# The Wolynes factor: escape rates above the crossover temperature

## 1. Model, premises and result

A particle of mass $M$ leaves a well over a barrier while coupled to $N$ harmonic oscillators. All coordinates are mass-weighted, so $q$ is $\sqrt M$ times the position. With $\beta=1/k_BT$ throughout,

$$H=\frac{p^2}{2}+V(q)+\frac12\sum_{j=1}^N\left[p_j^2+\omega_j^2\Big(x_j-\frac{c_jq}{\omega_j^2}\Big)^2\right].\tag{1}$$

The reactant well lies at $q=-d<0$ and the barrier top at $q=0$. Four premises are used.

1. **Linear bath.** Equation (1) holds with the same $\omega_j$ and $c_j$ in the well and at the barrier.
2. **Two parabolas.** The population is computed with $V=\frac12\omega_0^2(q+d)^2$, the current with $V=V_b-\frac12\omega_b^2q^2$.
3. **Steady thermal supply.** What approaches the barrier from the reactant side has the Boltzmann weight $e^{-\beta H}$. Nothing approaches from the product side. The rate is $k=J/Z_0$, with $J$ the steady current over this one barrier and $Z_0$ the partition function of the well.
4. **Above crossover.** $T>T_0$, with $T_0$ defined in (4).

Define the friction kernel and its Laplace transform, marked by a hat:

$$\gamma(t)=\sum_j\frac{c_j^2}{\omega_j^2}\cos\omega_jt,\qquad \hat\gamma(s)=\sum_j\frac{c_j^2}{\omega_j^2}\,\frac{s}{s^2+\omega_j^2}.\tag{2}$$

Let $\alpha=0$ label the well and $\alpha=b$ the barrier, with curvatures $\kappa_0=\omega_0^2$ and $\kappa_b=-\omega_b^2$. Put

$$G_\alpha(s)=s^2+s\hat\gamma(s)+\kappa_\alpha .\tag{3}$$

As a function of $w=s^2$,

$$\operatorname{Im}G_b=\Big(1+\sum_j\frac{c_j^2}{|w+\omega_j^2|^2}\Big)\operatorname{Im}w,$$

so every zero has real $w$. For $w\ge0$, $G_b$ rises monotonically from $-\omega_b^2$ to infinity. Hence there is one pair of real zeros $s=\pm\mu$, and the other zeros are imaginary. The positive zero defines the crossover temperature:

$$\mu^2+\mu\hat\gamma(\mu)=\omega_b^2,\qquad T_0=\frac{\hbar\mu}{2\pi k_B}.\tag{4}$$

The Matsubara frequencies are $\nu_n=n\nu$ with $\nu=2\pi/\hbar\beta$. Premise 4 says $\nu>\mu$, which is equivalent to $G_b(\nu_n)>0$ for all $n\ge1$.

**Result.** Under premises 1–4,

$$k=\frac{\omega_0}{2\pi}\,\frac{\mu}{\omega_b}\,f_q\,e^{-\beta V_b},\qquad f_q=\prod_{n=1}^\infty\frac{\nu_n^2+\nu_n\hat\gamma(\nu_n)+\omega_0^2}{\nu_n^2+\nu_n\hat\gamma(\nu_n)-\omega_b^2}.\tag{5}$$

The Wolynes factor $f_q$ contains the friction at the frequencies $\nu_n$. The Grote–Hynes factor $\mu/\omega_b$ contains it at the frequency $\mu$.

## 2. Route A: normal modes and scattering

### A1. Diagonalise

By premise 2 the total potential is quadratic about each stationary point, with Hessian

$$K_\alpha=\begin{pmatrix}\kappa_\alpha+\sum_jc_j^2/\omega_j^2&-\mathbf c^{\mathsf T}\\-\mathbf c&\operatorname{diag}(\omega_j^2)\end{pmatrix}.$$

The Schur complement of the bath block in $s^2+K_\alpha$ is

$$s^2+\kappa_\alpha+\sum_j\Big(\frac{c_j^2}{\omega_j^2}-\frac{c_j^2}{s^2+\omega_j^2}\Big)=G_\alpha(s).$$

Therefore

$$\det(s^2+K_\alpha)=G_\alpha(s)\prod_j(s^2+\omega_j^2).\tag{6}$$

In the well the potential is a sum of squares. $K_0$ has $N+1$ positive eigenvalues $\lambda_i^2$, $i=0,\dots,N$.

At the barrier, (6) and (4) give one negative eigenvalue, $-\mu^2$, and $N$ positive ones, $\tilde\lambda_j^2$. The Hamiltonian separates into the constant $V_b$, $N$ stable oscillators and one unstable mode $y$:

$$H_y=\tfrac12\big(p_y^2-\mu^2y^2\big).$$

The bath block is positive, so the unstable eigenvector has a nonzero component along $q$. Orient it so that $y\to+\infty$ is the product side.

### A2. Transmission of the unstable mode

Introduce

$$u=\frac{p_y+\mu y}{\sqrt{2\mu}},\qquad v=\frac{p_y-\mu y}{\sqrt{2\mu}}.$$

Then $[u,v]=i\hbar$ and $H_y=\frac\mu2(uv+vu)$, so that $\dot u=\mu u$ and $\dot v=-\mu v$. Since $y=(u-v)/\sqrt{2\mu}$, the sign of $v$ tells where the particle came from and the sign of $u$ where it goes. Arrival from the reactant side is $v>0$. Departure to the product side is $u>0$.

In the $v$ representation $u=i\hbar\partial_v$ and $H_y=i\hbar\mu(v\partial_v+\frac12)$. The state of energy $E=\hbar\mu\epsilon$ that arrives from the reactant side is $\theta(v)\,v^{-1/2-i\epsilon}$, with $\theta$ the unit step. Transform it to the $u$ representation, with a convergence factor $\delta\to0^+$:

$$\psi(u)\propto\int_0^\infty dv\,v^{-1/2-i\epsilon}e^{iuv/\hbar-\delta v}=\Gamma(\tfrac12-i\epsilon)\Big(\delta-\frac{iu}{\hbar}\Big)^{-1/2+i\epsilon}.$$

The last bracket has phase $-\pi/2$ for $u>0$ and $+\pi/2$ for $u<0$. Thus $|\psi|^2\propto e^{\pm\pi\epsilon}/|u|$ on the two half-lines. The current along $u$ is $\mu u|\psi|^2$, so the transmitted and reflected currents stand in the ratio $e^{2\pi\epsilon}$. Their sum is the incident current, and the transmission probability is

$$P(E)=\frac{1}{1+e^{-2\pi E/\hbar\mu}}.\tag{7}$$

$E$ is the energy of the unstable mode, measured from the top. It takes both signs.

### A3. Thermal current

Incident states in an interval $dE$ carry the current $dE/2\pi\hbar$. By premise 3 they have the weight $e^{-\beta E}$. Substitute $\xi=e^{-2\pi E/\hbar\mu}$ and put $r=\beta\hbar\mu/2\pi=T_0/T$:

$$\int_{-\infty}^\infty\frac{dE}{2\pi\hbar}P(E)e^{-\beta E}=\frac{\mu}{4\pi^2}\int_0^\infty\frac{\xi^{r-1}\,d\xi}{1+\xi}=\frac{\mu}{2\pi}\,\frac{1}{2\sin(\beta\hbar\mu/2)}.\tag{8}$$

Euler's integral over $\xi$ equals $\pi/\sin\pi r$ for $0<r<1$. This condition is premise 4.

Each stable mode keeps its quantum number during the passage. Summing over that number gives the oscillator partition function $[2\sinh(\beta\hbar\tilde\lambda_j/2)]^{-1}$. The well contributes $N+1$ such factors to $Z_0$. Hence

$$k=\frac{\mu}{2\pi}\,e^{-\beta V_b}\,\frac{\prod_{i=0}^N2\sinh(\beta\hbar\lambda_i/2)}{2\sin(\beta\hbar\mu/2)\prod_{j=1}^N2\sinh(\beta\hbar\tilde\lambda_j/2)}.\tag{9}$$

### A4. Eliminate the eigenvalues

Euler's products are

$$2\sinh\frac{\beta\hbar\lambda}{2}=\beta\hbar\lambda\prod_{n\ge1}\frac{\nu_n^2+\lambda^2}{\nu_n^2},\qquad 2\sin\frac{\beta\hbar\mu}{2}=\beta\hbar\mu\prod_{n\ge1}\frac{\nu_n^2-\mu^2}{\nu_n^2}.$$

Numerator and denominator of (9) each hold $N+1$ modes, so the powers of $\beta\hbar$ and of $\nu_n^2$ cancel. At fixed $n$ the product over modes is a determinant:

$$k=\frac{\mu}{2\pi}\,e^{-\beta V_b}\left|\frac{\det K_0}{\det K_b}\right|^{1/2}\prod_{n\ge1}\frac{\det(\nu_n^2+K_0)}{\det(\nu_n^2+K_b)}.$$

By (6) each ratio of determinants is $G_0/G_b$. At $s=0$ its modulus is $\omega_0^2/\omega_b^2$, so the square root is $\omega_0/\omega_b$. At $s=\nu_n$ it is the $n$th factor of $f_q$. This is (5).

## 3. Route B: thermal paths and the Langevin equation

### B1. Sort the paths by their centroid

Let $z$ collect all coordinates and momenta, measured from the stationary point $\alpha$. In the phase-space path integral for $e^{-\beta H}$ a path $z(\tau)$ has the weight $e^{-S/\hbar}$. Its action and its centroid are

$$S=\int_0^{\hbar\beta}\Big[H-ip\,\dot q-i\sum_jp_j\dot x_j\Big]d\tau,\qquad \bar z=\frac1{\hbar\beta}\int_0^{\hbar\beta}z\,d\tau .$$

Sum first over the paths with a given centroid, and take out the classical Boltzmann factor. This defines a kernel $D_\alpha(\bar z)$:

$$e^{-\beta H}=\int\frac{d\bar z}{(2\pi\hbar)^{N+1}}\;e^{-\beta H(\bar z)}\,D_\alpha(\bar z).\tag{10}$$

For quadratic $H$ the kernel has three properties.

**(i) Fixed shape.** Write $z=\bar z+\delta z$. The term of $H$ linear in $\delta z$ integrates to zero. The imaginary part of $S$ changes by an end-point phase, which is that of a momentum translation. So $D_\alpha(\bar z)$ is $D_\alpha(0)$ translated by $\bar z$ in phase space.

**(ii) Classical motion.** The Heisenberg equations are linear, so evolution in real time is the classical linear map of $z$. This map conserves $H$ and takes the centroid of a path to the centroid of its image. So $D_\alpha(\bar z)$ evolves into $D_\alpha(\bar z(t))$, with $\bar z(t)$ the classical trajectory.

**(iii) No internal current.** $D_\alpha(0)$ is invariant under time reversal and carries no current.

Let $\Phi_\alpha$ be the trace of $D_\alpha$, and let $g_\alpha$ be its normalised profile in $q$ after the bath is traced out. By (i) and (iii), the packet $D_\alpha(\bar z)$ has the density $\Phi_\alpha g_\alpha(q-\bar q)$ and the current $\bar p\,\Phi_\alpha g_\alpha(q-\bar q)$. The trace of (10) in the well gives

$$Z_0=\Phi_0Z_0^{\rm cl},$$

where $Z_0^{\rm cl}$ is the classical partition function.

### B2. Integrate out the fluctuations

The trace runs over closed paths. Expand

$$q(\tau)=\bar q+\sum_{n\ge1}\big(q_ne^{i\nu_n\tau}+q_n^*e^{-i\nu_n\tau}\big),$$

and likewise $x_j(\tau)$. The Gaussian integrals over the momentum fluctuations do not depend on $\alpha$. They leave the kinetic terms $\nu_n^2|q_n|^2$ and $\nu_n^2|x_{jn}|^2$ in the fluctuation action:

$$\frac{\delta S}{\hbar}=\beta\sum_{n\ge1}\Big[(\nu_n^2+\kappa_\alpha)|q_n|^2+\sum_j\Big(\nu_n^2|x_{jn}|^2+\omega_j^2\Big|x_{jn}-\frac{c_jq_n}{\omega_j^2}\Big|^2\Big)\Big].$$

Complete the square in each $x_{jn}$. Oscillator $j$ leaves behind $|q_n|^2c_j^2\nu_n^2/[\omega_j^2(\nu_n^2+\omega_j^2)]$. By (2) these remainders add up to $\nu_n\hat\gamma(\nu_n)|q_n|^2$, so

$$\frac{\delta S}{\hbar}=\beta\sum_{n\ge1}\Big[G_\alpha(\nu_n)|q_n|^2+\sum_j(\nu_n^2+\omega_j^2)\Big|x_{jn}-\frac{c_jq_n}{\nu_n^2+\omega_j^2}\Big|^2\Big].\tag{11}$$

The integrals over the shifted bath variables are the same for well and barrier. The integral over the complex amplitude $q_n$ gives $\pi/\beta G_\alpha(\nu_n)$, provided $G_\alpha(\nu_n)>0$. At the barrier this condition is premise 4.

It follows that $\langle|q_n|^2\rangle=1/\beta G_\alpha(\nu_n)$, and that $g_b$ is a Gaussian of variance $\sigma^2$, with

$$\frac{\Phi_b}{\Phi_0}=\prod_{n\ge1}\frac{G_0(\nu_n)}{G_b(\nu_n)}=f_q,\qquad \sigma^2=\frac2\beta\sum_{n\ge1}\frac1{G_b(\nu_n)}.\tag{12}$$

### B3. Build the steady state

Traced back in time, a centroid recedes from the top exponentially while its packet keeps the width $\sigma$. The packet therefore comes from the side from which its centroid comes.

Let $\chi(\bar z)=1$ if the classical trajectory through $\bar z$ came from the reactant side, and $\chi=0$ otherwise. Premise 3 is imposed by keeping those packets in (10):

$$\rho=\int\frac{d\bar z}{(2\pi\hbar)^{N+1}}\;\chi(\bar z)\,e^{-\beta H(\bar z)}\,D_b(\bar z).\tag{13}$$

Both $\chi$ and $H$ are constant along trajectories, and $d\bar z$ is conserved by Liouville's theorem. By (ii), $\rho$ is stationary.

Add the currents of the packets, integrating over the momenta first and over $\bar q$ last:

$$J(q)=\Phi_b\int d\bar q\;g_b(q-\bar q)\,J_{\rm cl}(\bar q).$$

Here $J_{\rm cl}$ is the current of the classical distribution $\chi e^{-\beta H}/(2\pi\hbar)^{N+1}$. That distribution is stationary, so by continuity $J_{\rm cl}$ does not depend on $\bar q$. Since $g_b$ is normalised, $J=\Phi_bJ_{\rm cl}$, and

$$k=\frac{\Phi_b}{\Phi_0}\,\frac{J_{\rm cl}}{Z_0^{\rm cl}}=f_q\,k_{\rm cl}.\tag{14}$$

### B4. The classical current

Drop the bars and evaluate $J_{\rm cl}$ at $q=0$. There the Boltzmann factor makes $p$, $x_j$ and $p_j$ independent Gaussian variables of zero mean, with

$$\langle p^2\rangle=\langle p_j^2\rangle=\frac1\beta,\qquad\langle x_j^2\rangle=\frac1{\beta\omega_j^2}.$$

Take these as initial values. Solve $\ddot x_j=-\omega_j^2x_j+c_jq$ and insert the solution into the equation for $q$. One integration by parts gives the generalised Langevin equation

$$\ddot q+\int_0^t\gamma(t-t')\,\dot q(t')\,dt'-\omega_b^2q=R(t),$$

$$R(t)=\sum_jc_j\Big(x_j\cos\omega_jt+\frac{p_j}{\omega_j}\sin\omega_jt\Big).$$

Its Laplace transform with $q(0)=0$ is

$$\hat q(s)=\frac{p+\hat R(s)}{G_b(s)},\qquad \hat R(s)=\sum_jc_j\,\frac{sx_j+p_j}{s^2+\omega_j^2}.\tag{15}$$

The single pole in the right half-plane is $s=\mu$. At long times

$$q(t)\simeq\frac{p+\hat R(\mu)}{G_b'(\mu)}\,e^{\mu t},\qquad G_b'(\mu)>0.$$

The sign of $p+\hat R(\mu)$ thus decides where the trajectory goes. Reversing all momenta tells where it came from. So $\chi=\theta(p-\eta)$, where $\eta$ is $\hat R(\mu)$ with every $p_j$ reversed. This variable is Gaussian, independent of $p$, and has the variance

$$\langle\eta^2\rangle=\frac1\beta\sum_jc_j^2\,\frac{\mu^2/\omega_j^2+1}{(\mu^2+\omega_j^2)^2}=\frac{\hat\gamma(\mu)}{\beta\mu}.$$

Gaussian integration by parts gives $\langle p\,\theta(p-\eta)\rangle=\langle p^2\rangle\langle\delta(p-\eta)\rangle$. The last average is the density at zero of a Gaussian whose variance is $\langle p^2\rangle+\langle\eta^2\rangle$. With (4),

$$\langle p\chi\rangle=\frac{1}{\sqrt{2\pi\beta}}\Big(1+\frac{\hat\gamma(\mu)}{\mu}\Big)^{-1/2}=\frac1{\sqrt{2\pi\beta}}\,\frac{\mu}{\omega_b}.\tag{16}$$

The normalising integrals over the momenta and the bath coordinates are common to $J_{\rm cl}$ and $Z_0^{\rm cl}$. What remains is $e^{-\beta V_b}\langle p\chi\rangle$ at the barrier and the $q$ integral $\sqrt{2\pi/\beta}/\omega_0$ in the well. Their ratio is

$$k_{\rm cl}=\frac{\omega_0}{2\pi}\,\frac{\mu}{\omega_b}\,e^{-\beta V_b}.$$

Together with (14), this is (5).

## 4. Evaluating the factor

### General properties

Put $A=\omega_0^2+\omega_b^2$. Then

$$f_q=\prod_{n\ge1}\Big[1+\frac{A}{G_b(\nu_n)}\Big].\tag{17}$$

- The product converges, because $G_b(\nu_n)\ge\nu_n^2-\omega_b^2$.
- Every factor exceeds 1, so $k>k_{\rm cl}$.
- Raising $\hat\gamma$ lowers every factor. By (4) it also lowers $\mu$ and $T_0$.
- As $T\to T_0$ from above, $G_b(\nu)\simeq G_b'(\mu)(\nu-\mu)$. The first factor diverges as $(T-T_0)^{-1}$.

For $\hat\gamma=0$ we have $\mu=\omega_b$, and Euler's products give

$$f_q=\frac{\omega_b}{\omega_0}\,\frac{\sinh(\beta\hbar\omega_0/2)}{\sin(\beta\hbar\omega_b/2)}.\tag{18}$$

### Continuous baths

The bath enters (5) through $\hat\gamma$, so the continuum limit can be taken in (2). The Drude bath is defined by

$$\sum_j\frac{c_j^2}{\omega_j^2}\,\delta(\omega-\omega_j)\to\frac{2\gamma}{\pi}\,\frac{\omega_D^2}{\omega^2+\omega_D^2},\qquad\hat\gamma(s)=\frac{\gamma\,\omega_D}{s+\omega_D}.$$

The Ohmic bath is its limit $\omega_D\to\infty$, with constant $\hat\gamma=\gamma$.

### Ohmic closed form

For Ohmic friction $G_\alpha(s)=(s-L_\alpha^+)(s-L_\alpha^-)$, where

$$L_b^\pm=-\frac\gamma2\pm\sqrt{\frac{\gamma^2}4+\omega_b^2},\qquad L_0^\pm=-\frac\gamma2\pm\sqrt{\frac{\gamma^2}4-\omega_0^2},$$

and $L_b^+=\mu$. Cut the product off at $n=m$ and use

$$\prod_{n=1}^m(n-a)=\frac{\Gamma(m+1-a)}{\Gamma(1-a)}\sim\frac{m!\;m^{-a}}{\Gamma(1-a)}\qquad(m\to\infty)$$

for each of the four values $a=L_\alpha^\pm/\nu$. The powers of $m$ cancel, because $L_0^++L_0^-=L_b^++L_b^-=-\gamma$. Hence

$$f_q=\frac{\Gamma(1-L_b^+/\nu)\,\Gamma(1-L_b^-/\nu)}{\Gamma(1-L_0^+/\nu)\,\Gamma(1-L_0^-/\nu)}.\tag{19}$$

For $\gamma<2\omega_0$ the roots $L_0^\pm$ are complex conjugates, and the denominator is $|\Gamma(1-L_0^+/\nu)|^2$. The divergence at $T_0$ is the pole of $\Gamma(1-\mu/\nu)$.

### High temperature

Let $\nu$ exceed all four $|L_\alpha^\pm|$. The logarithm of each factor then has the convergent expansion

$$\ln\frac{G_0(\nu_n)}{G_b(\nu_n)}=\frac{A}{\nu_n^2}-\frac{\gamma A}{\nu_n^3}+\frac{\gamma^2A-\frac12(\omega_0^4-\omega_b^4)}{\nu_n^4}+\dots$$

Sum over $n$, with the Riemann zeta function and $\zeta(2)=\pi^2/6$:

$$\ln f_q=\frac{(\hbar\beta)^2(\omega_0^2+\omega_b^2)}{24}-\zeta(3)\,\frac{\gamma A}{\nu^3}+O(\nu^{-4}).\tag{20}$$

The leading form $f_q\simeq\exp[(\hbar\beta)^2(\omega_0^2+\omega_b^2)/24]$ does not depend on friction. Ohmic friction first enters at order $(\hbar\beta)^3$. For the Drude bath $\nu_n\hat\gamma(\nu_n)\to\gamma\omega_D$ at large $\nu$, so friction first enters at order $(\hbar\beta)^4$, through the term $-\zeta(4)\gamma\omega_DA/\nu^4$. In both cases $f_q\to1$ as $\hbar\to0$.

## 5. Example: a model of the H and D jump in α-iron

Let $q$ describe one jump between neighbouring sites, and let the bath stand for the host. Take $T=300$ K, so that $\hbar\nu=162$ meV. The masses are $M_{\rm H}=1.008$ amu and $M_{\rm D}=2.014$ amu.

The assumed model parameters for H are $\hbar\omega_0=100$ meV, $\hbar\omega_b=80$ meV and $\hbar\gamma=50$ meV. The Drude cutoff is assumed to equal the Debye frequency. The Debye temperature of bcc iron, 470 K (compiled value, Wikipedia), then gives $\hbar\omega_D=40.5$ meV. All results below are the model's.

Assume that both isotopes have the same potential and the same coupling to the host as functions of position. Mass weighting then makes $\omega_0$, $\omega_b$ and $c_j$ proportional to $M^{-1/2}$, and $\gamma$ proportional to $M^{-1}$. Both $V_b$ and $\omega_0/\omega_b$ cancel from the isotope ratio, so $V_b$ needs no value:

$$\frac{k_{\rm H}}{k_{\rm D}}=\frac{\mu_{\rm H}}{\mu_{\rm D}}\,\frac{f_{q,\rm H}}{f_{q,\rm D}}.\tag{21}$$

The first factor is the classical ratio. In the table $\mu$ and $T_0$ come from (4). The three columns use (18), (17) and (19) for $f_q$, in that order.

| | No friction | Drude | Ohmic |
|---|---|---|---|
| $\mu/\omega_b$, H | 1 | 0.893 | 0.735 |
| $\mu/\omega_b$, D | 1 | 0.907 | 0.803 |
| $T_0$ in K, H | 148 | 132 | 109 |
| $T_0$ in K, D | 105 | 94.8 | 83.9 |
| $f_q$, H | 2.71 | 2.61 | 2.28 |
| $f_q$, D | 1.65 | 1.64 | 1.57 |
| Classical $k_{\rm H}/k_{\rm D}$ | 1.41 | 1.39 | 1.29 |
| Full $k_{\rm H}/k_{\rm D}$ | 2.32 | 2.22 | 1.87 |

Every $T_0$ lies below $T$, so premise 4 holds. In each column the quantum factor raises the isotope ratio. Both kinds of friction lower it.

The Drude values of $f_q$ lie between the other two, because $0<\hat\gamma(\nu_n)<\gamma$. They are closer to the frictionless values, with $\hat\gamma(\nu)/\gamma=0.20$ at the first Matsubara frequency.

The temperature is varied in the plot of $f_q$ for H, with $\hbar\omega_0=100$ meV, $\hbar\omega_b=80$ meV and, for the Ohmic curve, $\hbar\gamma=50$ meV held fixed. At high temperature the frictionless and Ohmic factors both approach the leading term of (20), which does not depend on friction. On cooling they separate: the frictionless factor diverges at its $T_0=148$ K, while the Ohmic factor stays much smaller, its $T_0$ being only 109 K.

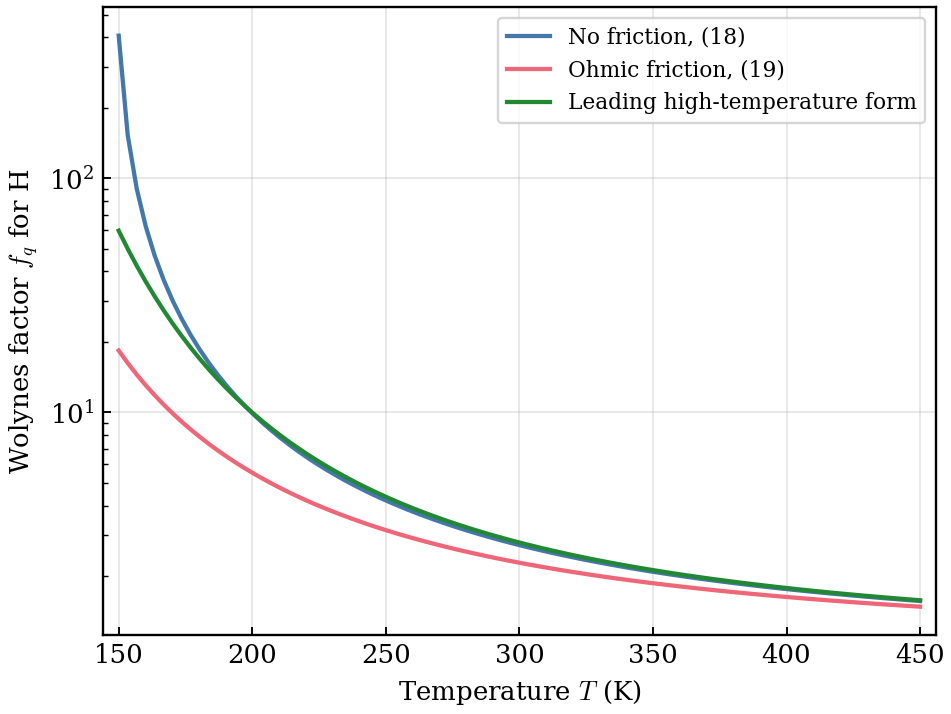

The leading high-temperature form gives $f_q=2.78$ for H and $1.67$ for D, above the corresponding entries in all three columns. For H with Ohmic friction the first two terms of (20) are $1.02$ and $-0.230$, while (19) gives $\ln f_q=0.824$.

## 6. What each route assumes

Both routes use premises 1–4, at different steps.

| | Route A | Route B |
|---|---|---|
| Linear bath | Determinant identity (6) | Elimination (11) and Langevin solution (15) |
| Two parabolas | Modes separate; transmission (7) | Centroid separates and moves classically |
| Thermal supply | States with $v>0$ have Boltzmann weight | Packets with $\chi=1$ have Boltzmann weight |
| $T>T_0$ | Energy integral (8) converges | Integral over $q_1$ converges |
| Meaning of $\mu$ | Negative eigenvalue $-\mu^2$ of $K_b$ | Growing pole of $\hat q(s)$ |
| Origin of $\nu_n$ | Euler's products | Periodicity in imaginary time |

**Route A** assumes a finite bath that can be diagonalised together with the particle, and takes the continuum limit at the end. It applies the parabolic transmission (7) at all energies. It uses no path integral and no classical trajectory to compute the current.

The energies concerned follow from the integrand of (8). Above the top it falls as $e^{-E/k_BT}$. Below the top it falls as $e^{-|E|/E_t}$, with

$$E_t=\Big(\frac{2\pi}{\hbar\mu}-\beta\Big)^{-1}=\frac{k_BT\,T_0}{T-T_0}.$$

For H in the Ohmic model, $E_t=14.7$ meV.

**Route B** assumes the path-integral representation of $e^{-\beta H}$ and imposes the boundary condition on centroids. It sums the current over momenta before positions, so that trajectories which return to the well cancel against their time reverses. It uses no normal modes and no transmission probability. The factorisation $k=f_qk_{\rm cl}$ follows from properties (i)–(iii), which rest on the quadratic form of $H$.

The parabola enters both the centroid trajectories (15) and the fluctuation action (11). The spread of the paths about their centroid is, in ordinary length, $\sigma/\sqrt M$. For H in the Ohmic model, (12) gives $0.112$ Å. Both $E_t$ and $\sigma$ diverge as $T\to T_0$.

**Neither route** derives the thermal supply: premise 3 is imposed at every friction strength, including $\hat\gamma=0$ in (18). Since the two derivations share premises 1–4, their agreement checks the steps from those premises to (5) and leaves the premises themselves as its range of validity.